\paragraph{On ``growth per cycle is the product of two yields''.}
The product needs a bookkeeping premise. Each precursor pulse fills every free site. During the purge, of duration $t_d$, a held molecule desorbs at the rate $A_d e^{-E_d/k_BT}$ and frees its site. During the water pulse, of duration $t_r$ and fixed water pressure, a remaining molecule turns into oxide at the rate $A_r e^{-E_r/k_BT}$ and exposes one new site. Desorption outside the purge acts only on molecules that the next precursor pulse replaces, and desorption during the water pulse itself is set to zero. Unconverted molecules keep their sites, so every purge starts from a full layer and no memory passes between cycles. With $G$ the thickness per cycle at full conversion,
\begin{equation}
g\equiv\frac{\mathrm{GPC}}{G}=(1-e^{-x})\,e^{-y},\qquad
x=A_rt_r\,e^{-E_r/k_BT},\quad y=A_dt_d\,e^{-E_d/k_BT}.
\label{eq:g}
\end{equation}
Both energies are positive, and $G$, the energies and the prefactors do not depend on temperature.

\paragraph{On ``differentiate and set to zero''.}
Since $dx/dT=xE_r/k_BT^2$ and $dy/dT=yE_d/k_BT^2$,
\begin{equation}
\frac{d\ln g}{dT}=\frac{E_r\,\varphi(x)-E_d\,y}{k_BT^2},\qquad \varphi(x)=\frac{x}{e^x-1}.
\label{eq:slope}
\end{equation}
The growth is stationary where $E_r\varphi(x)=E_dy$. The function $\varphi$ falls from 1 to 0, because
\begin{equation}
x\varphi'=\varphi\,(1-x-\varphi),\qquad x+\varphi=\frac{x}{1-e^{-x}}>1 .
\end{equation}
The numerator in (\ref{eq:slope}) therefore decreases with temperature, and a stationary point is a single maximum. It lies at a finite temperature if $E_r\varphi(A_rt_r)<E_dA_dt_d$, which is the sign of the numerator as $T\to\infty$.

\paragraph{On ``flat, hence saturated''.}
The inference fails, and two derivatives at fixed temperature show why:
\begin{equation}
\frac{\partial\ln g}{\partial\ln t_r}=\varphi(x),\qquad
\frac{\partial\ln g}{\partial\ln t_d}=-y .
\label{eq:sens}
\end{equation}
The temperature slope is their sum weighted with $E_r$ and $E_d$. At the maximum this sum vanishes while each term may be large. Saturation requires $\varphi\to0$ and $y\to0$ separately. A finite test follows from (\ref{eq:g}): doubling the water pulse multiplies $g$ by $1+e^{-x}$, and doubling the purge multiplies it by $e^{-y}$.

\paragraph{On the number of parameters.}
The quantities GPC, $G$, $k_B$, $T$, $E_r$, $E_d$, $A_r$, $A_d$, $t_r$ and $t_d$ involve length, energy, time and temperature. Ten quantities and four independent dimensions leave six groups. One may choose $g$, $E_r/k_BT$, $A_rt_r$, $A_dt_d$, $t_d/t_r$ and
\begin{equation}
\rho=\frac{E_d}{E_r}.
\end{equation}
In (\ref{eq:g}) each prefactor enters multiplied by its own time, so $t_d/t_r$ drops out. Eliminating temperature between $x$ and $y$ removes one more group:
\begin{equation}
y=Cx^\rho,\qquad C=\frac{A_dt_d}{(A_rt_r)^\rho}.
\label{eq:C}
\end{equation}
Thus $C$ is the desorption exponent at the point where the reaction exponent equals 1. The maximum, marked by a star, obeys
\begin{equation}
\varphi(x_*)=\rho C\,x_*^{\rho},\qquad y_*=\varphi(x_*)/\rho ,
\label{eq:star}
\end{equation}
so $x_*$ and $g_*$ depend on $\rho$ and $C$ alone. The temperature is recovered from $k_BT_*=E_r/\ln(A_rt_r/x_*)$.

\paragraph{On large $C$: the desorption-limited maximum.}
For $C\to\infty$ at fixed $\rho$, (\ref{eq:star}) forces $x_*\to0$. With $\varphi=1-x/2+\dots$ the leading solution is
\begin{equation}
x_0=(\rho C)^{-1/\rho}=A_rt_r\,(\rho A_dt_d)^{-1/\rho}.
\end{equation}
Put $x_*=x_0(1+\epsilon)$. First order gives $\rho\epsilon=-x_0/2$, hence
\begin{equation}
x_*=x_0\left(1-\frac{x_0}{2\rho}+\dots\right),\qquad
\ln g_*=\ln x_0-\frac1\rho-\frac{x_0}{2}+\dots
\label{eq:small}
\end{equation}
In the second expansion, $\ln(1-e^{-x_*})$ contributes $\ln x_0-x_0/2\rho-x_0/2$ and $-y_*$ contributes $-1/\rho+x_0/2\rho$; the terms in $x_0/2\rho$ cancel. The maximum height scales as $t_r\,t_d^{-E_r/E_d}$ to leading order. Its temperature follows from $y_*=(1-x_0/2)/\rho$:
\begin{equation}
k_BT_*=\frac{E_d}{\ln(\rho A_dt_d)+x_0/2+\dots}.
\label{eq:Tsmall}
\end{equation}
The water pulse enters this temperature through the correction alone.

\paragraph{On small $C$: the nearly saturated maximum.}
For $C\to0$, $x_*\to\infty$ and $\varphi\to xe^{-x}$. Taking logarithms, with $\Lambda=\ln[1/(\rho C)]$,
\begin{equation}
x_*+(\rho-1)\ln x_*=\Lambda .
\end{equation}
Two iterations give
\begin{equation}
x_*=\Lambda-(\rho-1)\ln\Lambda+(\rho-1)^2\frac{\ln\Lambda}{\Lambda}+\dots
\label{eq:large}
\end{equation}
To first order in the losses,
\begin{equation}
1-g_*=e^{-x_*}\left(1+\frac{x_*}{\rho}\right).
\label{eq:loss}
\end{equation}
The first term is unreacted precursor and the second is desorbed precursor. Balanced temperature slopes do not mean equal losses: their ratio is $x_*/\rho$.

\paragraph{On the crossover in $C$.}
Take $x_*=1$ as the boundary. Equation (\ref{eq:star}) gives
\begin{equation}
C_\times=\frac{1}{\rho(e-1)},\qquad
t_{r,\times}=\frac{[\rho(e-1)A_dt_d]^{1/\rho}}{A_r}.
\label{eq:cross}
\end{equation}
Differentiating the logarithm of (\ref{eq:star}) gives local exponents that join the two regimes:
\begin{equation}
\frac{d\ln x_*}{d\ln C}=-\frac{1}{\rho+x_*+\varphi_*-1},\qquad
\frac{d\ln g_*}{d\ln C}=-y_* .
\end{equation}
The second is short because $g$ is stationary in $x$, so only the explicit $C$ in $y$ counts. The first tends to $-1/\rho$ for small $x_*$ and to $-1/x_*$ for large $x_*$.

\paragraph{On large and small $\rho$ at fixed $C$.}
Write (\ref{eq:star}) as $\ln x_*=[\ln\varphi(x_*)-\ln(\rho C)]/\rho$. Once $\rho C>1$, the right side is negative and $x_*<1$; then $\varphi$ lies between $\varphi(1)=1/(e-1)$ and 1. Hence $x_*\to1$ as $\rho\to\infty$, with
\begin{equation}
x_*=1-\frac{\ell}{\rho}+\dots,\quad
g_*=\left(1-\frac1e\right)\left[1-\frac{\ell+1}{\rho(e-1)}+\dots\right],\quad
\ell=\ln[\rho C(e-1)].
\label{eq:rholarge}
\end{equation}
Desorption then acts as a sharp cut at $x=1$, where conversion is still incomplete.

For $\rho\to0$, $x_*$ grows without bound but $x_*^\rho\to1$. The desorption loss loses its temperature dependence, and
\begin{equation}
g_*=e^{-C}\left[1-\rho C\left(\ln x_*+\frac1{x_*}\right)+\dots\right],\qquad
x_*-\ln x_*\to\Lambda .
\label{eq:rhosmall}
\end{equation}
Between these limits $x_*$ has a minimum. Differentiating $\ln\varphi(x_*)=\ln(\rho C)+\rho\ln x_*$ at fixed $C$ and setting $dx_*/d\rho=0$ gives $x_*=e^{-1/\rho}$. The crossover ratio $\rho_m$ therefore solves $\varphi(e^{-1/\rho_m})=\rho_mC/e$.

\paragraph{On the width of a false window.}
Let $s=\ln(x/x_*)$. The second derivative of $\ln g$ at the maximum is $-\kappa$, with
\begin{equation}
\kappa=\varphi_*\,(\rho+x_*+\varphi_*-1).
\end{equation}
Allow a fractional drop $\delta$ below the maximum and set $\lambda=-\ln(1-\delta)$. For $\lambda\to0$ at fixed $x_*$, the edges are $s=\pm\sqrt{2\lambda/\kappa}$. Since $ds=E_r\,dT/k_BT^2$,
\begin{equation}
\Delta T=2\sqrt{\frac{2\lambda}{\kappa}}\;\frac{k_BT_*^2}{E_r}
\;\longrightarrow\;\frac{2\sqrt{2\lambda}\,k_BT_*^2}{\sqrt{E_rE_d}}\qquad(x_*\to0).
\label{eq:width}
\end{equation}
The last form uses $\kappa\to\rho$; the next term is $\kappa=\rho+(1-\rho)x_0/2$.

\paragraph{On the threshold for a true window.}
Now require each loss separately to stay below $\delta$: $e^{-x}\le\delta$ and $y\le\lambda$. The first condition sets a lower temperature and the second an upper one:
\begin{equation}
k_BT_{\rm lo}=\frac{E_r}{\ln[A_rt_r/\ln(1/\delta)]},\qquad
k_BT_{\rm hi}=\frac{E_d}{\ln(A_dt_d/\lambda)} .
\label{eq:edges}
\end{equation}
They leave an interval if $C<\lambda/[\ln(1/\delta)]^\rho$, or
\begin{equation}
t_r>t_{r,w}=\frac{\ln(1/\delta)}{A_r}\left(\frac{A_dt_d}{\lambda}\right)^{1/\rho}.
\label{eq:tw}
\end{equation}
A maximum exists on both sides of this threshold; an interval of separately small losses exists on one side.

\paragraph{On numbers for a sluggish oxide process.}
Consider a model oxide grown from a weakly held precursor and water. Its assumed parameters are a full-conversion growth $G$ of 0.1 nm per cycle, a reaction energy $E_r$ of 0.3 eV, a desorption energy $E_d$ of 1.2 eV, a reaction prefactor $A_r$ of 3000 s$^{-1}$ at the fixed water pressure, and a desorption prefactor $A_d$ of 10¹³ s$^{-1}$. The purge lasts 5 s. All results below belong to this model. The ratio $\rho$ is 4.0. The table solves (\ref{eq:star}) for four water pulses. Its third column uses (\ref{eq:small}) in the first two rows and (\ref{eq:large}) in the last two.

\begin{center}
\begin{tabular}{cccccc}
$t_r$ (s) & $x_*$ & limit formula & $T_*$ (K) & $g_*$ & $\varphi_*$\\
\hline
0.1 & 0.0790 & 0.0790 & 422 & 0.0597 & 0.9610\\
1 & 0.725 & 0.718 & 418 & 0.4348 & 0.6810\\
10 & 4.09 & 4.25 & 391 & 0.9664 & 0.0694\\
100 & 10.5 & 10.4 & 339 & 0.9999 & 0.0003
\end{tabular}
\end{center}

The boundary (\ref{eq:cross}) lies at a water pulse of 1.44 s. With the pulse of 1 s, the model sits on the desorption-limited side. Its maximum growth is 0.0435 nm per cycle at 418 K. At the corresponding $C$ of 0.617, the crossover ratio $\rho_m$ is 3.01, below the model's $\rho$.

For a tolerance $\delta$ of 0.1, solving (\ref{eq:g}) for both edges gives a flat-looking interval of 27.0 K; the quadratic formula (\ref{eq:width}) gives 26.6 K. Yet doubling the water pulse at $T_*$ raises the growth by 48.4 per cent, and doubling the purge lowers it by 15.7 per cent. The interval is a false window.

The threshold (\ref{eq:tw}) is 3.58 s for the same tolerance. With a water pulse of 100 s, (\ref{eq:edges}) gives separately small losses from 296 K to 412 K, an interval of 116 K. Lengthening the water pulse lowers $T_{\rm lo}$ and leaves $T_{\rm hi}$ fixed, so it opens the window from its cold side.

Temperature is varied in the plot of $g$ from (\ref{eq:g}) for the four water pulses of the table, with the purge held at 5 s and the energies and prefactors at the model's values. The pulse of 1 s gives a rounded maximum well below full conversion, whereas the pulse of 100 s gives a broad plateau near $g=1$ between the marked temperatures $T_{\rm lo}$ and $T_{\rm hi}$.

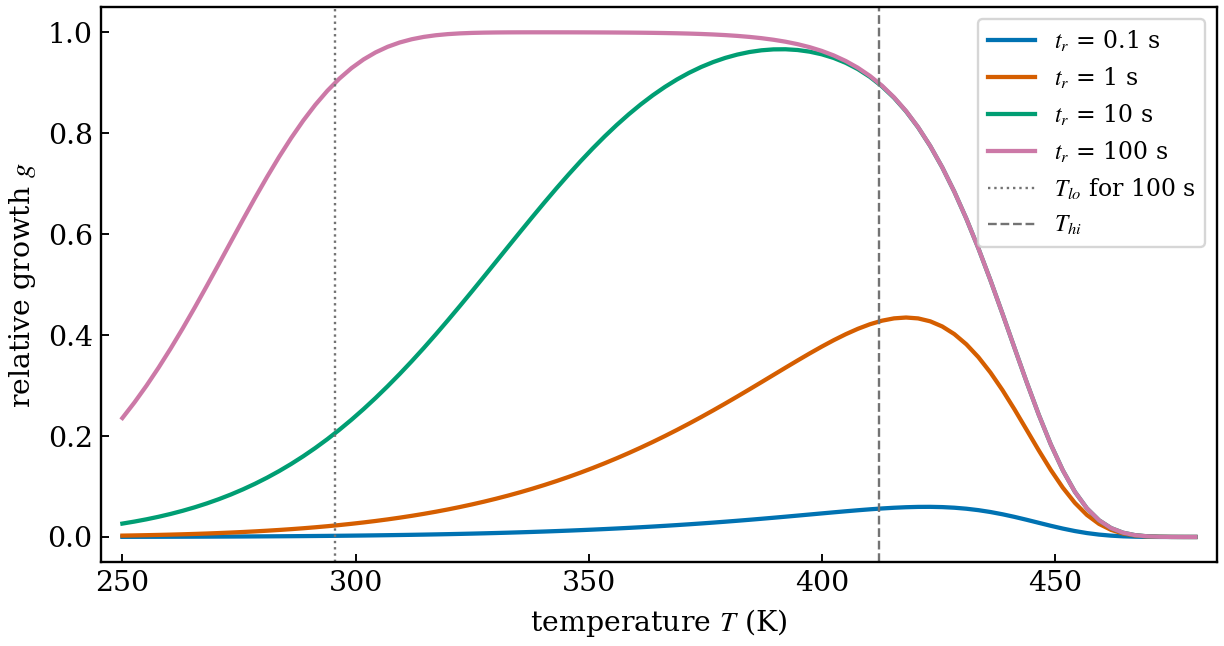

